# Pitch-dependent target-to-device offset from coma

## Statement

A lens with coma displaces the image of a grating by an amount that depends on the pitch. Let the grating be illuminated coherently and on axis at wavelength $\lambda$. Let the lens have the image-side numerical aperture $\mathrm{NA}$ and the wavefront error

$$W(r,\theta)=Z\,(3r^3-2r)\cos\theta , \tag{1}$$

where $r$ and $\theta$ are polar coordinates in the pupil and $Z$ is a length. If the orders $-1$, $0$ and $+1$ form the image of a grating of pitch $P$, that image is translated along the grating normal by

$$\delta(\rho)=-\frac{Z}{\mathrm{NA}}\,(3\rho^2-2),\qquad \rho=\frac{\lambda}{P\,\mathrm{NA}} . \tag{2}$$

An overlay target of pitch $P_t$ and a device grating of pitch $P_d$, both imaged by three beams, are therefore offset from each other by

$$\Delta=\delta_t-\delta_d=-\frac{3Z}{\mathrm{NA}}\,(\rho_t^2-\rho_d^2). \tag{3}$$

The three-beam condition holds for $1/2<\rho\le 1$ at any line width, and for $1/3<\rho\le1$ when lines and spaces are equal.

## Premises and conventions

- The field is scalar and monochromatic, with time factor $e^{-i\omega t}$. All lengths are referred to the wafer.
- The mask is a thin, infinite grating with lines along $y$. Its amplitude transmission is 1 in openings of width $fP$, with $0<f<1$, and 0 between them. One opening is centred at $x=0$.
- A plane wave with transverse wave vector $(k_x,k_y)$ at the wafer has the pupil coordinates $(u,v)=(r\cos\theta,\,r\sin\theta)=\lambda\,(k_x,k_y)/(2\pi\,\mathrm{NA})$.
- The lens blocks waves with $r>1$ and multiplies the others by $\exp(2\pi iW/\lambda)$, so $W$ is an added optical path. The opposite phase convention amounts to $Z\to-Z$ and reverses the signs of $\delta$ and $\Delta$.
- $Z$ is the value of $W$ at $r=1$, $\theta=0$. The root-mean-square value of (1) over the pupil is $|Z|/\sqrt8$.
- The target and the device of one layer are exposed together, with the same orientation and the same $Z$.
- The position of a bright line is the midpoint of its two edges, where the intensity crosses a fixed threshold. Displacements are followed continuously from $Z=0$. The printed pattern takes this position, and the overlay measurement reports it without an error of its own.

## Problem 1. The orders that form the image

Show that order $m$ crosses the pupil at $u=m\rho$, and establish the two three-beam ranges given above.

**Solution.** The mask transmission is the Fourier series $\sum_m a_m e^{2\pi imx/P}$, with $a_0=f$ and, for $m\ne0$,

$$a_m=\frac1P\int_{-fP/2}^{fP/2}e^{-2\pi imx/P}\,dx=\frac{\sin(\pi mf)}{\pi m}.$$

The coefficients are real, $a_{-m}=a_m$, and both $a_0$ and $a_1$ are positive. Under on-axis illumination, order $m$ is a plane wave with $k_x=2\pi m/P$ and $k_y=0$. Its pupil coordinates are

$$u=\frac{m\lambda}{P\,\mathrm{NA}}=m\rho,\qquad v=0 ,$$

and it is transmitted if $|m|\rho\le1$.

The first orders pass for $\rho\le1$, and all higher orders are blocked for $\rho>1/2$. For equal lines and spaces, $f=1/2$, the coefficients are

$$a_0=\frac12,\qquad a_1=\frac1\pi,\qquad a_2=0,\qquad a_3=-\frac1{3\pi}.$$

The second orders then carry no light, and it suffices to block the third, which requires $\rho>1/3$. In terms of the cutoff pitch $P_c=\lambda/\mathrm{NA}$, the ranges are $P_c\le P<2P_c$ for any $f$ and $P_c\le P<3P_c$ for $f=1/2$.

## Problem 2. An odd wavefront error translates a three-beam image

Split an arbitrary wavefront error on the axis $v=0$ into its even and odd parts, $W=W_e(u)+W_o(u)$. Show that the odd part translates the three-beam image, without changing its shape, by

$$\delta=-\frac{P}{\lambda}\,W_o(\rho). \tag{4}$$

**Solution.** Define the phases

$$\varphi=\frac{2\pi}{\lambda}W_o(\rho),\qquad \psi=\frac{2\pi}{\lambda}\,[W_e(\rho)-W_e(0)].$$

Since $W_o(0)=0$, the orders $\pm1$ acquire the phases $\psi\pm\varphi$ relative to order 0. With a common phase factor removed and $\xi=2\pi x/P+\varphi$, the field is

$$E=a_0+a_1e^{i(\psi+\xi)}+a_1e^{i(\psi-\xi)}=a_0+2a_1e^{i\psi}\cos\xi .$$

Its squared modulus is

$$I=a_0^2+4a_0a_1\cos\psi\,\cos\xi+4a_1^2\cos^2\xi . \tag{5}$$

The odd part enters through $\xi$ alone. Writing $\xi=2\pi(x-\delta)/P$ gives $\delta=-P\varphi/(2\pi)$, which is (4).

The intensity (5) is even in $\xi$, and for $\cos\psi>0$ it is greatest at $\xi=0$. The two edges of the bright line thus lie symmetrically about $x=\delta$ for any threshold that defines them. Changing the dose is equivalent to changing the threshold, so it leaves the position unchanged. Defocus depends on $r$ alone and is even in $u$. It changes $\psi$, and it too leaves the position unchanged as long as $\cos\psi>0$.

## Problem 3. The shift caused by coma

Derive (2). Find the pitch at which the shift vanishes, and the sign of the shift on either side of it.

**Solution.** Order $+1$ lies at $r=\rho$, $\theta=0$, and order $-1$ at $r=\rho$, $\theta=\pi$. On this axis (1) becomes the odd function $W_o(u)=Z(3u^3-2u)$. The definition of $\rho$ gives $P/\lambda=1/(\rho\,\mathrm{NA})$, so (4) yields

$$\delta=-\frac{Z\,(3\rho^3-2\rho)}{\rho\,\mathrm{NA}}=-\frac{Z}{\mathrm{NA}}\,(3\rho^2-2).$$

This is (2), and its magnitude is $(|Z|/\mathrm{NA})\,|3\rho^2-2|$. The amplitudes $a_0$ and $a_1$ do not appear, so the shift is independent of line width within the three-beam range.

The shift vanishes at $\rho^2=2/3$, that is, at the pitch

$$P_0=\sqrt{\frac32}\;\frac{\lambda}{\mathrm{NA}} . \tag{6}$$

At this pitch the first orders sit on the zeros of the coma polynomial. For $Z>0$, coarser gratings move towards $+x$ and finer gratings towards $-x$. At the cutoff, $\rho=1$, the shift is $-Z/\mathrm{NA}$.

## Problem 4. The offset between target and device

Derive (3) and show that a wavefront tilt leaves it unchanged. Show also that two three-beam gratings with equal lines and spaces obey $|\Delta|<8|Z|/(3\,\mathrm{NA})$ for $Z\ne0$.

**Solution.** Equation (2) is the sum of a term $2Z/\mathrm{NA}$, common to all pitches, and a term $-3Z\rho^2/\mathrm{NA}$. The common term cancels in the difference:

$$\Delta=\frac{3Z}{\mathrm{NA}}\,(\rho_d^2-\rho_t^2)=\frac{3Z\lambda^2}{\mathrm{NA}^3}\left(\frac1{P_d^2}-\frac1{P_t^2}\right). \tag{7}$$

This is (3). The offset is linear in $Z$, vanishes for equal pitches, and has the sign of $Z$ when the target is coarser than the device.

A tilt $T\,r\cos\theta$ adds $Tu$ to $W_o$. By (4) it adds $-PT\rho/\lambda=-T/\mathrm{NA}$ to the shift of each grating, and so drops out of $\Delta$. The term $-2Zr\cos\theta$ in (1) is such a tilt. The whole offset therefore comes from the cubic term.

For equal lines and spaces, $\rho_t^2$ and $\rho_d^2$ both exceed $1/9$ and are at most 1. They differ by less than $8/9$, and (7) gives

$$|\Delta|<\frac{8\,|Z|}{3\,\mathrm{NA}} . \tag{8}$$

## Problem 5. The error left after overlay correction

A lower layer 1 and an upper layer 2 have the offsets $\Delta_1$ and $\Delta_2$. The upper exposure is translated until the targets show zero overlay. Show that the devices retain the overlay $\Delta_1-\Delta_2$. For $\Delta_1=0$, find the target pitches that keep its magnitude within a budget $b$.

**Solution.** Define overlay as the position of the upper pattern minus that of the lower one, each measured from its design position. If the upper exposure is translated by $s$, the overlays of the targets and of the devices are

$$O_t=s+\delta_{t,2}-\delta_{t,1},\qquad O_d=s+\delta_{d,2}-\delta_{d,1}.$$

Their difference, $O_t-O_d=\Delta_2-\Delta_1$, does not contain $s$. Choosing $s$ so that $O_t=0$ leaves

$$O_d=\Delta_1-\Delta_2 . \tag{9}$$

Equal offsets in the two layers cancel. Otherwise the devices are aligned when the targets read $O_t=\Delta_2-\Delta_1$.

For $\Delta_1=0$ the requirement is $|\Delta_2|\le b$. By (7) this is

$$|\rho_t^2-\rho_d^2|\le\eta,\qquad \eta=\frac{b\,\mathrm{NA}}{3\,|Z|}.$$

Substituting $\rho_t=P_c/P_t$ gives the window

$$\frac{P_c}{\sqrt{\rho_d^2+\eta}}\le P_t\le\frac{P_c}{\sqrt{\rho_d^2-\eta}} . \tag{10}$$

For equal lines and spaces, both ends lie in the three-beam range if $\rho_d^2+\eta\le1$ and $\rho_d^2-\eta>1/9$.

## Problem 6. A target that transmits five beams

Take $f=1/2$ and $1/5<\rho\le1/3$, with coma as the sole aberration. Show that the fundamental Fourier component of the intensity is still displaced by (2). Show that the edges at the threshold $I=1/4$ are instead displaced, to first order in $Z$, by

$$\varepsilon=-\frac{Z}{\mathrm{NA}}\,(15\rho^2-2). \tag{11}$$

**Solution.** By Problem 1, the orders $0$, $\pm1$ and $\pm3$ form the image. The pair $\pm3$ crosses the pupil where the first orders of a grating of pitch $P/3$ would cross it, so its fringe is displaced by $\delta(3\rho)$. With $\kappa=2\pi/P$, $\delta'=\delta(\rho)$ and $\delta''=\delta(3\rho)$, the field is

$$E=\frac12+\frac2\pi\cos \kappa(x-\delta')-\frac{2}{3\pi}\cos 3\kappa(x-\delta'').$$

In $I=E^2$, the squares of the two cosines and their product contain the spatial frequencies $0$, $2\kappa$, $4\kappa$ and $6\kappa$. The products with the constant term contain $\kappa$ and $3\kappa$. The component at $\kappa$ is therefore $(2/\pi)\cos \kappa(x-\delta')$, which is displaced by (2).

For $Z=0$ the edges lie at $x=\pm P/4$, where $E=1/2$. At $x=\pm P/4+\varepsilon$,

$$E-\frac12=\mp\frac2\pi\left[\sin \kappa(\varepsilon-\delta')+\frac13\sin 3\kappa(\varepsilon-\delta'')\right].$$

Both edges move by the value of $\varepsilon$ at which the bracket vanishes. To first order in $Z$ the bracket is $\kappa(2\varepsilon-\delta'-\delta'')$, so $\varepsilon=(\delta'+\delta'')/2$. Inserting $\delta''=-(Z/\mathrm{NA})(27\rho^2-2)$ gives (11).

The fundamental and the edges of a five-beam target thus differ in position by $\delta'-\varepsilon=12Z\rho^2/\mathrm{NA}$. Its offset from a three-beam device follows (3) if it is located by the fundamental of its image. Located by these edges, it has the first-order offset $(3Z/\mathrm{NA})(\rho_d^2-5\rho_t^2)$.

## Problem 7. Krypton fluoride exposure at 248 nm

A krypton fluoride laser exposes the upper layer at $\lambda$ = 248 nm and $\mathrm{NA}$ = 0.8. The model has the following assumed parameters: a coma coefficient $Z$ = 5 nm, a device pitch of 360 nm, a target pitch of 900 nm and a budget $b$ = 1 nm. All gratings have equal lines and spaces, and the lower layer is assumed to have no offset.

(a) Find the two shifts, the offset and the device overlay after correction on the targets.

(b) Tabulate the offset against target pitch, adding the assumed pitches 320, 450 and 600 nm.

(c) Find the coma, or the target pitch, that meets the budget.

(d) Find the offset of a coarser target with an assumed pitch of 1500 nm.

**Solution.** (a) The cutoff pitch is $P_c$ = 310 nm, so the three-beam range extends from there to just below 930 nm. Both gratings lie within it, with $\rho_d$ = 0.861 and $\rho_t$ = 0.344. The scale of the shifts is $Z/\mathrm{NA}$ = 6.25 nm.

Equation (2) gives $\delta_d$ = -1.40 nm and $\delta_t$ = 10.28 nm. The gratings move in opposite directions because their pitches lie on opposite sides of $P_0$ = 379.7 nm, given by (6). The offset of the model is

$\Delta$ = **11.68 nm**,

which lies below the bound (8) of 16.67 nm. By (9), bringing the target overlay to zero leaves a device overlay of -11.68 nm, whose magnitude exceeds the budget.

(b) Equations (2) and (3) give the following values.

| Target pitch (nm) | $\rho_t$ | $\delta_t$ (nm) | $\Delta$ (nm) |
|---|---|---|---|
| 320 | 0.969 | -5.10 | -3.69 |
| 360 | 0.861 | -1.40 | 0 |
| 379.7 | 0.816 | 0 | 1.40 |
| 450 | 0.689 | 3.60 | 5.01 |
| 600 | 0.517 | 7.49 | 8.90 |
| 900 | 0.344 | 10.28 | 11.68 |

A target at $P_0$ is not displaced, yet it has the offset $-\delta_d$ because the device is displaced. The offset vanishes at the device pitch.

(c) With the 900 nm target, the sensitivity is $\Delta/Z=3(\rho_d^2-\rho_t^2)/\mathrm{NA}$ = 2.34. The budget then requires $|Z|$ to be at most 0.428 nm.

If $Z$ stays at 5 nm, then $\eta$ = 0.0533, and (10) admits target pitches from 347.7 nm to 373.7 nm. Both ends lie in the three-beam range.

The window (10) can be read from a plot of the offset (3) against target pitch across the three-beam range, drawn with the target shift (2) for $Z$ = 5 nm, $\lambda$ = 248 nm, $\mathrm{NA}$ = 0.8 and $P_d$ = 360 nm. The two curves differ by the constant $-\delta_d$ = 1.40 nm, so the offset vanishes at $P_d$ while the shift vanishes at $P_0$. The offset rises steeply through $P_d$ and stays between the lines $\pm b$ only over an interval of pitch 26 nm wide.

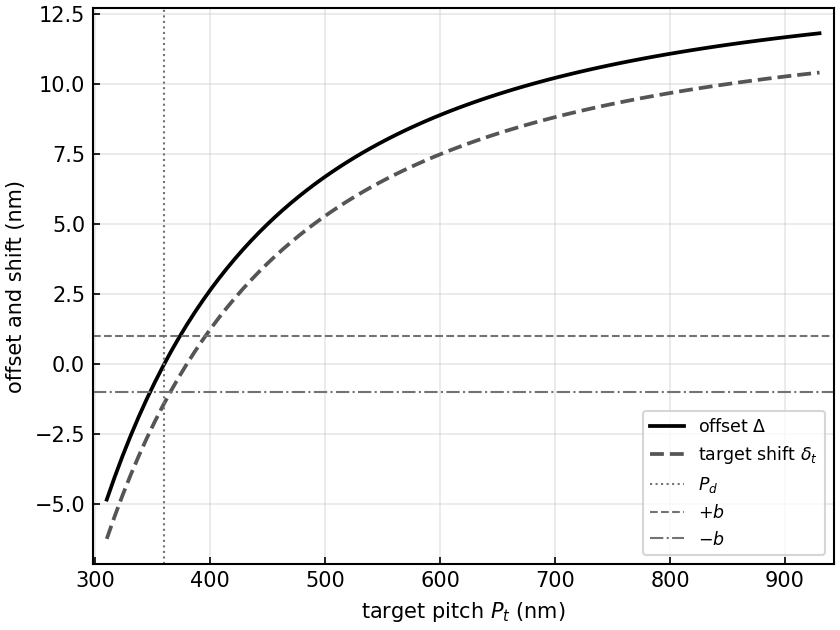

(d) The 1500 nm target has $\rho_t$ = 0.207, which lies in the five-beam range of Problem 6. The fundamental of its image is displaced by 11.70 nm. Its edges at $I=1/4$ are displaced by 8.50 nm according to (11). Its offset from the 360 nm device is therefore 13.10 nm when it is located by the fundamental, and 9.90 nm when it is located by the edges.